# Charge left on a metal particle after contact: Harper's law, built up in problems

**Conventions.** SI units are used, and $e>0$ is the elementary charge. Metal A is a spherical particle of radius $R$, and metal B is a flat, grounded plate. The smallest distance between their surfaces is the gap $z$, and the gap is vacuum. The work functions $\phi_A$ and $\phi_B$ are energies, each uniform over its surface and independent of $z$. $Q$ is the charge on the particle. The particle exchanges electrons with the plate alone. $V$ denotes the electrostatic potential just outside a metal surface, with $V_B=0$ for the plate.

## Problem 1. The contact potential difference

The particle and the plate exchange electrons until they are in electronic equilibrium. Find the potential difference $V_c=V_A-V_B$ between points just outside the two surfaces, and the sign of the particle's charge.

**Solution.** An electron at rest just outside a surface has the energy $-eV$. The work function is the energy from the Fermi level up to this point, so the Fermi level of each metal lies at

$$E_F=-eV-\phi .$$

Equilibrium makes the two Fermi levels equal:

$$-eV_A-\phi_A=-eV_B-\phi_B .$$

Hence

$$V_c=V_A-V_B=\frac{\phi_B-\phi_A}{e}.$$

If $\phi_A<\phi_B$, then $V_c>0$. The particle stands at a positive potential relative to the grounded plate and carries positive charge: electrons have moved from the metal of lower work function to the metal of higher work function.

## Problem 2. Attraction across a flat gap

Two parallel metal faces, wide compared with their separation $z$, have the potential difference $V_c$. Find the charge per area and the attractive force per area.

**Solution.** The field in the gap is uniform and has the magnitude $V_c/z$. Gauss's law gives the surface charge density

$$\sigma=\frac{\varepsilon_0V_c}{z}$$

on the positive face and $-\sigma$ on the other.

For the force, hold $\sigma$ fixed during a small displacement, so that no charge passes between the metals. The field energy per area is then $\sigma^2z/(2\varepsilon_0)$. It grows with $z$, so the faces attract each other with the pressure

$$p=\frac{d}{dz}\left(\frac{\sigma^2z}{2\varepsilon_0}\right)=\frac{\sigma^2}{2\varepsilon_0}.$$

The force depends on the charges present at that moment. Inserting the equilibrium value of $\sigma$ gives

$$p=\frac{\varepsilon_0V_c^2}{2z^2}.$$

This is a force per area. While electron exchange holds the potential difference at $V_c$, the pressure falls as $1/z^2$. Once exchange has stopped, $\sigma$ is fixed and $p$ no longer depends on $z$, as long as the gap remains narrow compared with the faces.

## Problem 3. Capacitance of a sphere facing a plate

The particle is at potential $V$ and the plate is grounded. Find $C=Q/V$ for any gap $z>0$.

**Solution.** Let $h=R+z$ be the height of the sphere's centre, and define $\alpha>0$ by

$$\cosh\alpha=\frac hR=1+\frac zR .$$

Start with a charge $q_1=4\pi\varepsilon_0RV$ at the centre, at height $s_1=h$. By itself it puts the sphere at potential $V$. Grounding the plate requires an image $-q_1$ at height $-s_1$, which disturbs the potential of the sphere. A further charge inside the sphere cancels this disturbance, and it needs its own image in the plate, and so on.

A charge $-q_n$ at height $-s_n$ lies at the distance $h+s_n$ from the centre. The image rule for a sphere gives the next charge and its height:

$$q_{n+1}=\frac{R}{h+s_n}\,q_n,\qquad s_{n+1}=h-\frac{R^2}{h+s_n}.$$

These recurrences are solved by

$$s_n=R\sinh\alpha\,\coth(n\alpha),\qquad q_n=q_1\frac{\sinh\alpha}{\sinh(n\alpha)}.$$

For $n=1$ they return the starting values. For the step from $n$ to $n+1$, the addition theorem gives

$$h+s_n=R\,\frac{\sinh((n+1)\alpha)}{\sinh(n\alpha)},$$

which yields the stated $q_{n+1}$. The height follows from

$$\cosh\alpha-\frac{\sinh(n\alpha)}{\sinh((n+1)\alpha)}=\sinh\alpha\,\coth((n+1)\alpha).$$

The charge on the sphere is the sum of all $q_n$, by Gauss's law. Therefore

$$C(z)=4\pi\varepsilon_0R\,\Lambda,\qquad \Lambda=\sinh\alpha\sum_{n=1}^{\infty}\frac1{\sinh(n\alpha)} .$$

For a distant plate $\alpha\to\infty$, the first term survives, and $C\to4\pi\varepsilon_0R$.

## Problem 4. The narrow gap

Find the form of $\Lambda$ for $z\ll R$.

**Solution.** Here $\alpha$ is small, and $\cosh\alpha-1\approx\alpha^2/2$ gives $\alpha\approx\sqrt{2z/R}$. Also $\sinh\alpha\approx\alpha$, so the sum needed is $\alpha\sum1/\sinh(n\alpha)$. Split off a part that can be summed in closed form:

$$\alpha\sum_{n=1}^\infty\frac{e^{-n\alpha}}{n\alpha}=-\ln(1-e^{-\alpha})\to-\ln\alpha .$$

The rest is $\alpha\sum g(n\alpha)$ with

$$g(x)=\frac1{\sinh x}-\frac{e^{-x}}x .$$

This function tends to 1 at $x\to0$ and decays exponentially at large $x$. The rest is thus a Riemann sum with step $\alpha$, and it tends to $\int_0^\infty g\,dx$.

To find the integral, start both parts at a small $\epsilon$:

$$\int_\epsilon^\infty\frac{dx}{\sinh x}=-\ln\tanh\frac\epsilon2\to\ln\frac2\epsilon,\qquad \int_\epsilon^\infty\frac{e^{-x}}x\,dx\to-\gamma-\ln\epsilon ,$$

where $\gamma$ is Euler's constant, 0.577. Their difference is $\gamma+\ln2$. Adding the two parts,

$$\Lambda\to\gamma+\ln\frac2\alpha=\gamma+\frac12\ln\frac{2R}{z},$$

and so

$$C(z)\approx4\pi\varepsilon_0R\left[\gamma+\frac12\ln\frac{2R}{z}\right],\qquad z\ll R .$$

## Problem 5. Attraction between sphere and plate

Find the force on the particle at potential difference $V_c$ and $z\ll R$, first from the capacitance and then from the flat-gap pressure.

**Solution.** At fixed charge the energy is $Q^2/(2C)$. The attractive force is its derivative with respect to $z$:

$$F=\frac{d}{dz}\frac{Q^2}{2C}=-\frac{Q^2}{2C^2}\frac{dC}{dz}=-\frac{V_c^2}2\frac{dC}{dz}.$$

The narrow-gap capacitance has $dC/dz=-2\pi\varepsilon_0R/z$, which gives

$$F=\frac{\pi\varepsilon_0RV_c^2}{z}.$$

For the second route, replace the sphere near its lowest point by a paraboloid. At lateral distance $r$ the local gap is $w=z+r^2/(2R)$, so $r\,dr=R\,dw$. Summing the flat-gap pressure over rings gives

$$F=\int_z^\infty\frac{\varepsilon_0V_c^2}{2w^2}\,2\pi R\,dw=\frac{\pi\varepsilon_0RV_c^2}{z}.$$

The two routes agree. The logarithm in $C$ and the inverse-square pressure of the flat gap express the same narrow-gap field.

## Problem 6. Where the charge freezes

The particle is lifted at constant speed $v$. Electrons tunnel through the gap, and the current is proportional to the remaining misalignment of the Fermi levels:

$$\frac{dQ}{dt}=\Gamma(z)\,[C(z)V_c-Q].$$

The relaxation rate is modelled as $\Gamma=\Gamma_0e^{-2\kappa z}$. Find the charge left at large distance, and express it through a single cutoff gap $z_0$.

**Solution.** Replace time by the number of relaxation times still to come:

$$u=\int_t^\infty\Gamma\,dt'=\frac{\Gamma_0}{2\kappa v}e^{-2\kappa z}.$$

Since $du=-\Gamma\,dt$, the rate equation becomes

$$\frac{dQ}{du}=Q-CV_c .$$

The lift starts at a value $u_i\gg1$ and ends at $u=0$. Multiplying by $e^{-u}$ and integrating gives the final charge

$$Q_f=Q_ie^{-u_i}+V_c\int_0^{u_i}C\,e^{-u}\,du .$$

The memory of the starting charge $Q_i$ is suppressed by $e^{-u_i}$. What remains is $V_c$ times an average of $C$ with the weight $e^{-u}$. Define $z_0$ as the gap at which $C$ equals this average:

$$Q_f=C(z_0)V_c .$$

With the narrow-gap form of $C$, averaging $C$ means averaging $\ln z$, so $\ln z_0=\langle\ln z\rangle$. The gap as a function of $u$ is

$$2\kappa z=L-\ln u,\qquad L=\ln\frac{\Gamma_0}{2\kappa v}.$$

Under the weight $e^{-u}$, the quantity $-\ln u$ has the mean $\gamma$ and the variance $\pi^2/6$. The mean gap is therefore $(L+\gamma)/(2\kappa)$. Expanding the logarithm about this mean to second order gives

$$\ln z_0\approx\ln\frac{L+\gamma}{2\kappa}-\frac{\pi^2}{12(L+\gamma)^2}.$$

For $L\gg1$ the last term drops out, and

$$z_0\approx\frac1{2\kappa}\left[\ln\frac{\Gamma_0}{2\kappa v}+\gamma\right].$$

The cutoff is set by the tunnelling decay length $1/(2\kappa)$, multiplied by a logarithm of the lifting speed.

## Problem 7. Harper's law and its sensitivity to the cutoff

Combine the results. How does the charge respond when $z_0$ is changed by a factor $\lambda$? What is the particle's potential after it has been taken far away?

**Solution.** Problems 1, 4 and 6 give Harper's law,

$$Q=C(z_0)\,\frac{\phi_B-\phi_A}{e}=4\pi\varepsilon_0R\,\frac{\phi_B-\phi_A}{e}\left[\gamma+\frac12\ln\frac{2R}{z_0}\right],\qquad z_0\ll R .$$

Changing $z_0$ to $\lambda z_0$ changes the charge by

$$\Delta Q=-2\pi\varepsilon_0RV_c\ln\lambda .$$

In logarithmic form, with $\Lambda_0$ for the bracket at $z_0$,

$$\frac{d\ln Q}{d\ln z_0}=-\frac1{2\Lambda_0}.$$

The cutoff enters through a logarithm, while the work-function difference enters as a factor. A relative error in $\phi_B-\phi_A$ passes in full to $Q$; a small relative error in $z_0$ is divided by $2\Lambda_0$.

Far from the plate the capacitance is $4\pi\varepsilon_0R$, by Problem 3. The charge is unchanged, so the potential is

$$V_\infty=\frac{Q}{4\pi\varepsilon_0R}=\Lambda_0V_c .$$

Separation raises the potential by the factor $\Lambda_0$, and the work done against the attraction supplies the energy.

## Problem 8. A silver particle lifted from a nickel plate

A silver particle leaves a grounded nickel plate at 1 mm/s. Find the cutoff gap, then the charge and final potential for three radii.

**Data and model.** The compiled work functions are 4.36 eV for Ag(100) (Patra 2017) and 5.02 eV for polycrystalline Ni (Tran 2019). The Ag(100) value is assigned to the whole sphere. The rate prefactor is an assumed $\Gamma_0$ of 1 × 10¹⁴ s⁻¹, the same for all radii. With aligned Fermi levels and the image force on the tunnelling electron neglected, the tunnel barrier runs linearly from $\phi_A$ to $\phi_B$ above the common Fermi level. The model replaces it by a rectangle of the mean height, so

$$\kappa=\frac{\sqrt{2m_e\bar\phi}}{\hbar},\qquad \bar\phi=\frac{\phi_A+\phi_B}2 .$$

**Solution.**

*Contact potential.* The work functions give $V_c$ = 0.660 V. Silver has the lower work function of the two, so the particle keeps a positive charge.

*Cutoff.* The decay constant is $\kappa$ = 11.1 nm⁻¹, and $L$ = 15.3. The formula of Problem 6 gives $z_0$ = 0.716 nm. Lifting ten times faster would shorten this cutoff by $\ln10/(2\kappa)$, which is 0.104 nm.

*Charge.* Harper's law and the final potential $V_\infty=\Lambda_0V_c$ give:

| $R$ (nm) | $\Lambda_0$ | $Q$ (C) | $Q/e$ | $V_\infty$ (V) |
|---|---|---|---|---|
| 100 | 3.39 | 2.49 × 10⁻¹⁷ | 156 | 2.24 |
| 1000 | 4.54 | 3.34 × 10⁻¹⁶ | 2080 | 3.00 |
| 10000 | 5.70 | 4.18 × 10⁻¹⁵ | 2.61 × 10⁴ | 3.76 |

The charge grows somewhat faster than the radius, because $R$ also stands in the logarithm.

During the lift the charge first follows its equilibrium value $C(z)V_c$, then levels off while the equilibrium value keeps falling; the level it keeps is the equilibrium charge at $z_0$. The plot shows the solution of the rate equation of Problem 6, without the memory of the starting charge, beside $C(z)V_c$, both with the narrow-gap capacitance. The radius is held at 1000 nm and the lifting speed at 1 mm/s, with the work functions and rate prefactor given above.

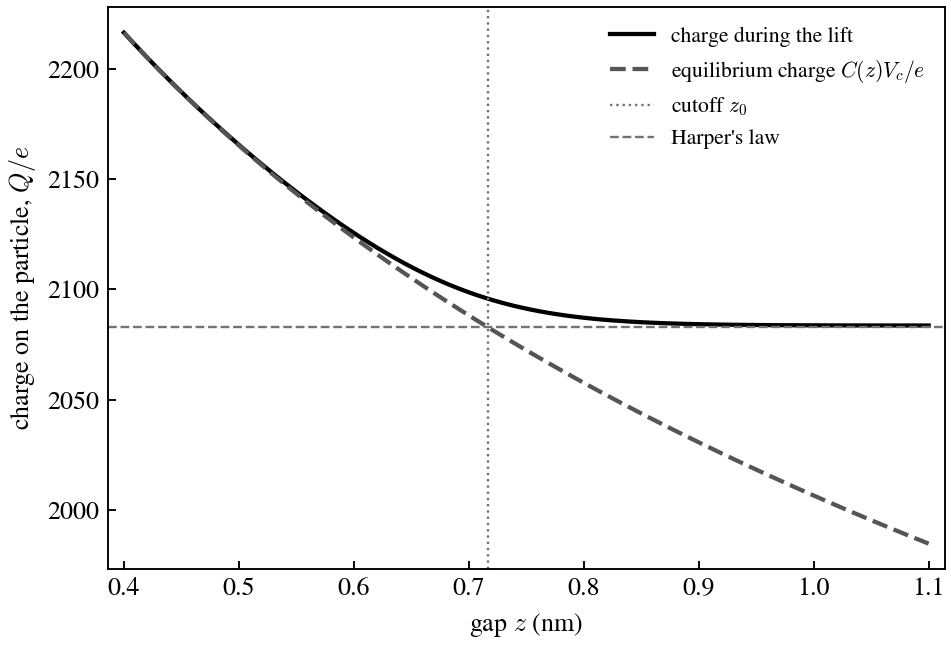

*Check of the narrow-gap form.* For the radius 1000 nm, the image series of Problem 3 evaluated at $z_0$ agrees with the narrow-gap expression to within one part in a thousand.

*Sensitivity.* Put $z_0$ = 1 nm in place of the calculated cutoff. For the radius 1000 nm, the charge falls by 3.7 percent.

*Attraction at the cutoff.* At $z_0$ and the potential difference $V_c$, a flat gap would carry the pressure $\varepsilon_0V_c^2/(2z_0^2)$ = 3.76 MPa. For the sphere of radius 1000 nm, Problem 5 gives an electrostatic force of 16.9 nN.

These charges, potentials and forces belong to the model: uniform work functions, a smooth sphere, a vacuum gap, and tunnelling with the assumed prefactor as the one path for charge. Under these premises the silver particle leaves the nickel plate with the positive charge $Q=C(z_0)(\phi_{\mathrm{Ni}}-\phi_{\mathrm{Ag}})/e$.